# The Meath–Hirschfelder $R^{-4}$ term for two hydrogen atoms

## Problem

Two ground-state hydrogen atoms A and B lie a distance $R$ = 20 $a_0$ (1.06 nm) apart. Their electrons interact through the Coulomb force and through the orbit–orbit operator of the Breit–Pauli Hamiltonian,

$$H_{oo}=-\frac{\kappa}{2m^2c^2}\sum_{i\in A}\sum_{j\in B}\sum_{k,l}p_{ik}\,G_{kl}(\mathbf r_i-\mathbf r_j)\,p_{jl},\qquad G_{kl}(\mathbf r)=\frac{\delta_{kl}}{r}+\frac{r_kr_l}{r^3}. \tag{1}$$

Here $m$ is the electron mass, $\kappa=e^2/4\pi\varepsilon_0$, the indexes $i,j$ label electrons, and $k,l$ label Cartesian components.

(a) For any two neutral atoms in S ground states, show that $H_{oo}$ adds a term $+\alpha^2W_4/R^4$ to the London energy $E_L=-C_6/R^6$, and express $W_4$ through the polarizabilities at imaginary frequency.

(b) Show that this term is the $\alpha^2$ term in the short-range expansion of the Casimir–Polder potential, and bound the remainder.

(c) Compute $W_4$ and $C_6$ for two hydrogen atoms.

(d) Evaluate both energies at the given distance. Compare the orbit–orbit term with the whole Casimir–Polder correction to $E_L$ there and at 40, 80 and 160 $a_0$. Find the distance up to which the bound of (b) keeps the remainder below the fraction 0.2 of the orbit–orbit term.

**Data.** The fine-structure constant is $\alpha=\kappa/\hbar c$ = 0.00729735, the hartree is $E_h$ = 27.2114 eV, and the Bohr radius is $a_0$ = 0.0529177 nm. They satisfy $\kappa=E_ha_0$ and $\hbar^2/m=E_ha_0^2$.

**Premises.**

1. The nuclei are fixed on the $z$ axis. The atoms are neutral, with $Z_A$ and $Z_B$ electrons, and each has a nonrelativistic S ground state without orbital degeneracy.
2. The charge clouds are treated as non-overlapping. Electron exchange between the atoms is left out, and the interatomic operators are expanded in powers of $1/R$.
3. The perturbation consists of the interatomic Coulomb energy $V$ and of $H_{oo}$, the latter taken to first order. The other Breit–Pauli operators are not included. Both perturbations are free of spin, so the results are the same for the singlet and the triplet coupling of two hydrogen atoms.

**Notation.** Let $\mathbf X^A$ be the sum of the electron positions of atom A, measured from its nucleus, and $\mathbf P^A$ the sum of their momenta. An excited level $n$ has the excitation energy $\hbar\omega_n$ and the states $|n\sigma\rangle$. Its dipole strength and oscillator strength, and the polarizability volume of the atom, are

$$d_n^2=\sum_\sigma|\langle n\sigma|X_z^A|0\rangle|^2,\qquad f_n=\frac{2m\omega_nd_n^2}{\hbar},\qquad \alpha_A(i\omega)=\frac{\kappa}{m}\sum_n\frac{f_n}{\omega_n^2+\omega^2}. \tag{2}$$

Sums over levels include the continuum, and primed indexes refer to atom B. An $\alpha$ with a subscript is a polarizability; without one it is the fine-structure constant.

For two isotropic ground-state atoms in vacuum at zero temperature, in the electric-dipole approximation, the Casimir–Polder potential is

$$V_{CP}=-\frac{\hbar}{\pi R^6}\int_0^\infty\alpha_A(i\omega)\,\alpha_B(i\omega)\,g\!\left(\frac{\omega R}{c}\right)d\omega,\qquad g(x)=e^{-2x}\left(3+6x+5x^2+2x^3+x^4\right). \tag{3}$$

## Result

**(a)** The leading orbit–orbit energy is repulsive:

$$E_{oo}=+\frac{\alpha^2W_4}{R^4},\qquad W_4=\frac{\hbar^3}{2m^2}\sum_{n,n'}\frac{f_nf_{n'}}{\omega_n+\omega_{n'}}=\frac{\hbar^3}{\pi\kappa^2}\int_0^\infty\omega^2\,\alpha_A(i\omega)\,\alpha_B(i\omega)\,d\omega. \tag{4}$$

The unit of $W_4$ is $E_ha_0^4$. In atomic units ($\hbar=m=\kappa=1$) the factor before the integral is $1/\pi$.

**(b)** The Casimir–Polder potential contains the same term:

$$V_{CP}=-\frac{C_6}{R^6}+\frac{\alpha^2W_4}{R^4}+\Delta,\qquad -\frac{7Z_AZ_B}{6\pi}\,\alpha^3E_h\left(\frac{a_0}{R}\right)^3\le\Delta\le0. \tag{5}$$

**(c)** For two hydrogen atoms, $W_4$ = 0.4628 $E_ha_0^4$ and $C_6$ = 6.499 $E_ha_0^6$.

**(d)** At $R$ = 20 $a_0$ the orbit–orbit energy is $E_{oo}$ = 4.19 × 10⁻⁹ eV and the London energy is $E_L$ = −2.76 × 10⁻⁶ eV. The whole Casimir–Polder correction to $E_L$ is 0.899 times $E_{oo}$. The bound keeps $|\Delta|$ below 0.2 $E_{oo}$ up to $R$ = 34.2 $a_0$.

## Solution

### 1. Leading operators at large distance

For neutral atoms the multipole expansion of $V$ begins with the dipole–dipole term

$$V_3=\frac{\kappa}{R^3}\sum_k\lambda_kX_k^AX_k^B,\qquad(\lambda_x,\lambda_y,\lambda_z)=(1,1,-2). \tag{6}$$

The leading term of $H_{oo}$ follows on replacing each $\mathbf r_i-\mathbf r_j$ in (1) by the vector between the nuclei. The tensor $G$ is then diagonal, with the elements $1/R$, $1/R$ and $2/R$, and the sums over electrons give the total momenta:

$$H_1=-\frac{\kappa}{2m^2c^2R}\sum_k\mu_kP_k^AP_k^B,\qquad(\mu_x,\mu_y,\mu_z)=(1,1,2). \tag{7}$$

The subscripts of $V_3$ and $H_1$ give the power of $1/R$.

### 2. The expectation value of the orbit–orbit operator vanishes

The tensor $G$ has no divergence, because the contributions of its two parts cancel:

$$\sum_k\partial_kG_{kl}=-\frac{r_l}{r^3}+\frac{r_l}{r^3}=0.$$

The order of the momenta and of $G$ in (1) is therefore immaterial, and each momentum can be symmetrized with $G$. In the product of the two ground states the expectation value then becomes an interaction of the probability current densities $\mathbf j^A$ and $\mathbf j^B$ of the electrons:

$$\langle00|H_{oo}|00\rangle=-\frac{\kappa}{2c^2}\sum_{k,l}\iint j_k^A(\mathbf r)\,G_{kl}(\mathbf r-\mathbf r')\,j_l^B(\mathbf r')\,d^3r\,d^3r'.$$

In an S state the current density is spherically symmetric, hence radial. In a stationary state its flux through each sphere around the nucleus is zero, so the current density itself is zero. The expectation value vanishes, and the first contribution of $H_{oo}$ is its cross term with $V$ in second-order perturbation theory.

### 3. The cross term

The lowest power of $1/R$ in the cross term comes from $V_3$ and $H_1$; higher multipoles and further factors of $V$ bring further powers of $1/R$. The ground-state expectation value of $\mathbf X$ is zero, so both atoms are excited in the intermediate states that contribute:

$$E_{oo}=-2\,\mathrm{Re}\sum_{n\sigma,\,n'\sigma'}\frac{\langle00|V_3|n\sigma,n'\sigma'\rangle\langle n\sigma,n'\sigma'|H_1|00\rangle}{\hbar(\omega_n+\omega_{n'})}. \tag{8}$$

The nonrelativistic Hamiltonian $H_A$ of atom A obeys $\mathbf P^A=(im/\hbar)[H_A,\mathbf X^A]$, which turns momentum matrix elements into dipole matrix elements:

$$\langle n\sigma|P_k^A|0\rangle=im\omega_n\langle n\sigma|X_k^A|0\rangle.$$

Atom B supplies a second factor $i$, and $i^2=-1$ reverses the sign in (7):

$$\langle n\sigma,n'\sigma'|H_1|00\rangle=+\frac{\kappa\,\omega_n\omega_{n'}}{2c^2R}\sum_l\mu_l\,\langle n\sigma|X_l^A|0\rangle\langle n'\sigma'|X_l^B|0\rangle.$$

The ground state and the projector onto a level are both invariant under rotations. The sum over the states of one level is thus an isotropic tensor,

$$\sum_\sigma\langle0|X_k^A|n\sigma\rangle\langle n\sigma|X_l^A|0\rangle=\delta_{kl}\,d_n^2,$$

and likewise for B. With it (8) reduces to

$$E_{oo}=-\frac{\kappa^2}{\hbar c^2R^4}\left(\sum_k\lambda_k\mu_k\right)\sum_{n,n'}\frac{\omega_nd_n^2\;\omega_{n'}d_{n'}^2}{\omega_n+\omega_{n'}}.$$

The angular factor is $\sum_k\lambda_k\mu_k=1+1-4=-2$. The two transverse directions lower the energy, and the axial direction raises it by twice their combined amount. Inserting $\omega_nd_n^2=\hbar f_n/2m$ from (2) and $\kappa^2/c^2=\alpha^2\hbar^2$ gives

$$E_{oo}=\frac{\alpha^2}{R^4}\,\frac{\hbar^3}{2m^2}\sum_{n,n'}\frac{f_nf_{n'}}{\omega_n+\omega_{n'}}, \tag{9}$$

which is the first form of (4). For ground-state atoms every $\omega_n$ is positive and no $f_n$ is negative, so $E_{oo}$ is positive.

The second-order energy of $V_3$ with itself follows by the same steps, with the angular factor $\sum_k\lambda_k^2=6$. It is $-C_6/R^6$, where

$$C_6=\frac{3\hbar\kappa^2}{2m^2}\sum_{n,n'}\frac{f_nf_{n'}}{\omega_n\omega_{n'}(\omega_n+\omega_{n'})}. \tag{10}$$

**Check of sign and factor.** Take two model atoms, each with one electron bound harmonically at the frequency $\omega_0$, so that one level carries $f=1$. With $V_3+H_1$ added, the coordinates $(X_k^A\pm X_k^B)/\sqrt2$ are normal modes with the frequencies

$$\omega_{k\pm}=\omega_0\sqrt{\left(1\pm\frac{\lambda_k\kappa}{m\omega_0^2R^3}\right)\left(1\mp\frac{\mu_k\kappa}{2mc^2R}\right)}.$$

The part of the zero-point energy $\frac12\sum\hbar\omega_{k\pm}$ that is linear in both couplings is

$$-\frac{\hbar\kappa^2}{8m^2c^2\omega_0R^4}\sum_k\lambda_k\mu_k=\frac{\alpha^2\hbar^3}{4m^2\omega_0R^4},$$

and (9) gives the same value.

### 4. Integrals over imaginary frequency

For positive $a$ and $b$, partial fractions give

$$\int_0^\infty\frac{\omega^2\,d\omega}{(a^2+\omega^2)(b^2+\omega^2)}=\frac{\pi}{2(a+b)},\qquad\int_0^\infty\frac{d\omega}{(a^2+\omega^2)(b^2+\omega^2)}=\frac{\pi}{2ab(a+b)}.$$

Set $a=\omega_n$ and $b=\omega_{n'}$, multiply by $f_nf_{n'}$ and sum. No term is negative, so summation and integration may be interchanged. The sums under the integral are the polarizabilities (2), and (9) and (10) become

$$\alpha^2W_4=\frac{\hbar}{\pi c^2}\int_0^\infty\omega^2\alpha_A(i\omega)\alpha_B(i\omega)\,d\omega,\qquad C_6=\frac{3\hbar}{\pi}\int_0^\infty\alpha_A(i\omega)\alpha_B(i\omega)\,d\omega. \tag{11}$$

With $\alpha=\kappa/\hbar c$ the first of these is the second form of (4). The Thomas–Reiche–Kuhn sum rule $\sum_nf_n=Z_A$ implies

$$0<\alpha_A(i\omega)\le\frac{\kappa Z_A}{m\omega^2}. \tag{12}$$

The integrand of $W_4$ therefore falls at least as fast as $\omega^{-2}$, and the integral converges. This completes part (a).

### 5. Expansion of the Casimir–Polder potential

The argument of $g$ in (3) is

$$x=\frac{\omega R}{c}=\alpha\,\frac{\hbar\omega}{E_h}\,\frac{R}{a_0},$$

so an expansion in $\alpha$ at fixed atomic properties is also an expansion for short distances. The derivative of $g$ and its Taylor series are

$$g'(x)=-2x\,e^{-2x}\left(1+2x+x^3\right),\qquad g(x)=3-x^2+x^4+\dots$$

Write $g(x)=3-x^2+q(x)$ and insert this in (3). By (11), the constant 3 gives $-C_6/R^6$, and the term $-x^2$ gives

$$+\frac{\hbar}{\pi c^2R^4}\int_0^\infty\omega^2\alpha_A(i\omega)\alpha_B(i\omega)\,d\omega=\frac{\alpha^2W_4}{R^4}.$$

What is left is

$$\Delta=-\frac{\hbar}{\pi R^6}\int_0^\infty\alpha_A(i\omega)\alpha_B(i\omega)\,q\!\left(\frac{\omega R}{c}\right)d\omega.$$

The term $x^4$ of the series cannot be integrated by itself, because $\omega^4\alpha_A\alpha_B$ tends to a positive constant at high frequency. The function $q$ is therefore bounded as a whole. For $x\ge0$ the exponential series shows that $1+2x+x^3\le e^{2x}$, so that $-2x\le g'(x)\le0$. Integration from zero gives

$$0\le q(x)\le x^2.$$

Hence $-E_{oo}\le\Delta\le0$. The inequality (12), applied to both atoms, gives the further bound

$$|\Delta|\le\frac{\hbar\kappa^2Z_AZ_B}{\pi m^2c^3R^3}\int_0^\infty\frac{q(x)}{x^4}\,dx.$$

Integrate by parts. The boundary terms vanish, since $q$ behaves as $x^4$ at small $x$ and does not exceed $x^2$ at large $x$:

$$\int_0^\infty\frac{q}{x^4}\,dx=\frac13\int_0^\infty\frac{q'}{x^3}\,dx=\frac23\int_0^\infty\left[\frac{1-(1+2x)e^{-2x}}{x^2}-xe^{-2x}\right]dx=\frac23\left(2-\frac14\right)=\frac76.$$

The first term in the bracket is the derivative of $-(1-e^{-2x})/x$, which rises from $-2$ to $0$. Since $\hbar\kappa^2/m^2c^3=\alpha^3E_ha_0^3$, the bound is the one stated in (5). It is of third order in $\alpha$, so the $\alpha^2$ term of $V_{CP}$ is the orbit–orbit energy (4). This completes part (b).

### 6. The dipole spectrum of hydrogen

Let $s=r/a_0$ and $w_n=\hbar\omega_n/E_h$. The ground state is $\psi_0=(\pi a_0^3)^{-1/2}e^{-s}$, and $z\psi_0$ is a p function:

$$z\psi_0=a_0^{-1/2}\,\frac{u(s)}{s}\,Y_{10},\qquad u(s)=\frac{2}{\sqrt3}\,s^2e^{-s}.$$

On reduced radial p functions such as $u$, the Hamiltonian minus the ground-state energy acts as $E_h\hat K$, with

$$\hat K=-\frac12\frac{d^2}{ds^2}+\frac1{s^2}-\frac1s+\frac12.$$

We represent the discrete p levels and the continuum together by the Rayleigh–Ritz states of $\hat K$ in a basis of $N$ Laguerre functions,

$$\chi_\nu(s)=4\sqrt{\frac{\nu!}{(\nu+3)!}}\;s^2e^{-s}L_\nu^{(3)}(2s),\qquad\nu=0,1,\dots,N-1.$$

The first of them is proportional to the dipole function: $u=\chi_0/\sqrt2$. Laguerre's differential equation and the orthogonality of the polynomials give

$$\hat K\chi_\nu=\frac{\nu+1}{s}\,\chi_\nu,\qquad\int_0^\infty\frac{\chi_\nu\chi_{\nu'}}{s}\,ds=\delta_{\nu\nu'}.$$

The matrix $K$ of $\hat K$ is therefore diagonal. The recurrence

$$tL_\nu^{(3)}(t)=(2\nu+4)L_\nu^{(3)}(t)-(\nu+1)L_{\nu+1}^{(3)}(t)-(\nu+3)L_{\nu-1}^{(3)}(t)$$

with $t=2s$ shows that the symmetric overlap matrix $S$ is tridiagonal:

$$K_{\nu\nu}=\nu+1,\qquad S_{\nu\nu}=\nu+2,\qquad S_{\nu,\nu+1}=-\tfrac12\sqrt{(\nu+1)(\nu+4)}.$$

The Rayleigh–Ritz states solve $K\mathbf c_n=w_nS\mathbf c_n$ with $\mathbf c_n^{\mathsf T}S\mathbf c_n=1$. Their dipole matrix elements are

$$d_n=\frac{a_0}{\sqrt2}\,(S\mathbf c_n)_0=\frac{a_0\,c_{n0}}{\sqrt2\,w_n},$$

where $K_{00}=1$ has been used. By (2), $f_n=2w_nd_n^2/a_0^2=c_{n0}^2/w_n$.

The vectors $\mathbf v_n=K^{1/2}\mathbf c_n/\sqrt{w_n}$ are orthonormal eigenvectors of the symmetric tridiagonal matrix $T=K^{-1/2}SK^{-1/2}$. The whole spectrum thus follows from one diagonalization:

$$T_{\nu\nu}=\frac{\nu+2}{\nu+1},\qquad T_{\nu,\nu+1}=-\frac12\sqrt{\frac{\nu+4}{\nu+2}},\qquad T\mathbf v_n=\frac{\mathbf v_n}{w_n},\qquad f_n=v_{n0}^2. \tag{13}$$

The $v_{n0}$ form one row of an orthogonal matrix, so $\sum_nf_n=1$ for every $N$. The inequality (12) and the bound in (5) consequently hold for each of these finite spectra. The static polarizability is $a_0^3\sum_nf_n/w_n^2=a_0^3(T^2)_{00}$, which equals $\frac92a_0^3$ for every $N\ge2$.

In terms of the $w_n$, equations (9) and (10) read

$$W_4=\frac{E_ha_0^4}{2}\sum_{n,n'}\frac{f_nf_{n'}}{w_n+w_{n'}},\qquad C_6=\frac{3E_ha_0^6}{2}\sum_{n,n'}\frac{f_nf_{n'}}{w_nw_{n'}(w_n+w_{n'})}. \tag{14}$$

For $N=1$ the matrix is the number 2, so $w=\frac12$ and $f=1$. This gives $W_4=\frac12E_ha_0^4$ and $C_6=6E_ha_0^6$.

For $N=2$,

$$T=\begin{pmatrix}2&-1/\sqrt2\\-1/\sqrt2&3/2\end{pmatrix}$$

has the eigenvalues $\frac52$ and $1$, with the eigenvectors $(\sqrt2,-1)/\sqrt3$ and $(1,\sqrt2)/\sqrt3$. The two levels have $(w,f)=(\frac25,\frac23)$ and $(1,\frac13)$, and

$$W_4=\frac12\left(\frac59+\frac{20}{63}+\frac1{18}\right)E_ha_0^4=\frac{13}{28}\,E_ha_0^4.$$

Numerical diagonalization of (13) gives the entries for the larger bases.

| $N$ | $W_4/(E_ha_0^4)$ | $C_6/(E_ha_0^6)$ |
|---|---|---|
| 1 | 0.500000 | 6.00000 |
| 2 | 0.464286 | 6.48214 |
| 4 | 0.462813 | 6.49900 |
| 6 | 0.462807 | 6.49903 |
| 8 | 0.462807 | 6.49903 |

Both coefficients change by less than one part in $10^5$ from $N=6$ to $N=8$. We use the spectrum with $N=8$ from here on, and the answer to part (c) is

- $W_4$ = 0.4628 $E_ha_0^4$ = 9.875 × 10⁻⁵ eV nm⁴,
- $C_6$ = 6.499 $E_ha_0^6$ = 3.883 × 10⁻⁶ eV nm⁶.

### 7. Energies of the hydrogen pair

At $R$ = 20 $a_0$ the orbit–orbit energy is

$E_{oo}$ = (5.325 × 10⁻⁵) × (0.4628 $E_ha_0^4$) / (20 $a_0$)⁴ = 1.54 × 10⁻¹⁰ $E_h$ = 4.19 × 10⁻⁹ eV.

The London energy is

$E_L$ = −(6.499 $E_ha_0^6$) / (20 $a_0$)⁶ = −1.02 × 10⁻⁷ $E_h$ = −2.76 × 10⁻⁶ eV.

Divided by Planck's constant, these energies are 1.01 MHz and −668 MHz. Their ratio,

$$\frac{E_{oo}}{|E_L|}=\frac{\alpha^2W_4R^2}{C_6},$$

grows as $R^2$. At the given distance the orbit–orbit term cancels 0.152 % of the London attraction.

The whole Casimir–Polder correction to the London energy is

$$\delta=V_{CP}-E_L=\frac{\hbar}{\pi R^6}\int_0^\infty\alpha_A(i\omega)\alpha_B(i\omega)\left[3-g\!\left(\frac{\omega R}{c}\right)\right]d\omega=E_{oo}+\Delta. \tag{15}$$

With $Z_A=Z_B=1$, division of the bound in (5) by $E_{oo}$ gives

$$1-\epsilon\le\frac{\delta}{E_{oo}}\le1,\qquad\epsilon=\frac{7\alpha}{6\pi}\,\frac{E_ha_0^4}{W_4}\,\frac{R}{a_0}. \tag{16}$$

For hydrogen $\epsilon$ = 0.00586 $R/a_0$. Numerical integration of (15), with the polarizability (2) built from the spectrum (13), gives the fourth column of the table.

| $R/a_0$ | $E_L/E_h$ | $E_{oo}/E_h$ | $\delta/E_{oo}$ | lower bound $1-\epsilon$ |
|---|---|---|---|---|
| 20 | −1.02 × 10⁻⁷ | 1.54 × 10⁻¹⁰ | 0.899 | 0.883 |
| 40 | −1.59 × 10⁻⁹ | 9.63 × 10⁻¹² | 0.820 | 0.766 |
| 80 | −2.48 × 10⁻¹¹ | 6.02 × 10⁻¹³ | 0.699 | 0.532 |
| 160 | −3.87 × 10⁻¹³ | 3.76 × 10⁻¹⁴ | 0.538 | 0.063 |

Each ratio lies between the limits (16), and the ratio falls from row to row. At $R$ = 20 $a_0$ the correction is $\delta$ = 3.77 × 10⁻⁹ eV. The remainder there is $\Delta$ = −4.21 × 10⁻¹⁰ eV, and the bound on its magnitude is 4.91 × 10⁻¹⁰ eV.

By (16), $|\Delta|/E_{oo}$ does not exceed a chosen fraction $\epsilon_*$ as long as

$$R\le\frac{6\pi\epsilon_*}{7\alpha}\,\frac{W_4}{E_ha_0^3}.$$

For $\epsilon_*$ = 0.2 this distance is 34.2 $a_0$, or 1.81 nm.

The whole correction $\delta$ approaches $E_{oo}$ at short distances and becomes a steadily smaller fraction of it as $R$ grows. The figure shows the ratio $\delta/E_{oo}$ for two hydrogen atoms, computed from (15) with the $N=8$ spectrum, between the limits 1 and $1-\epsilon$ of (16). The lower limit follows the ratio closely at small $R$ and then falls away from it, reaching 0.80 at the marked distance of 34.2 $a_0$.

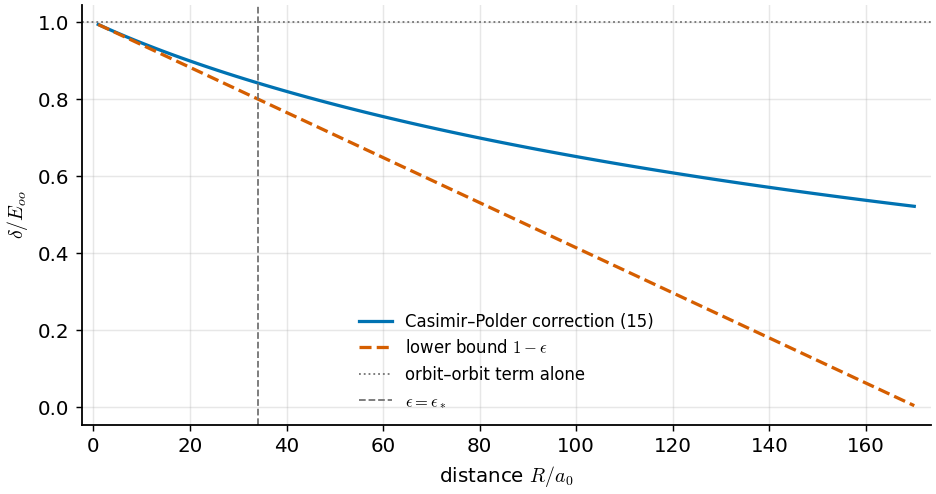

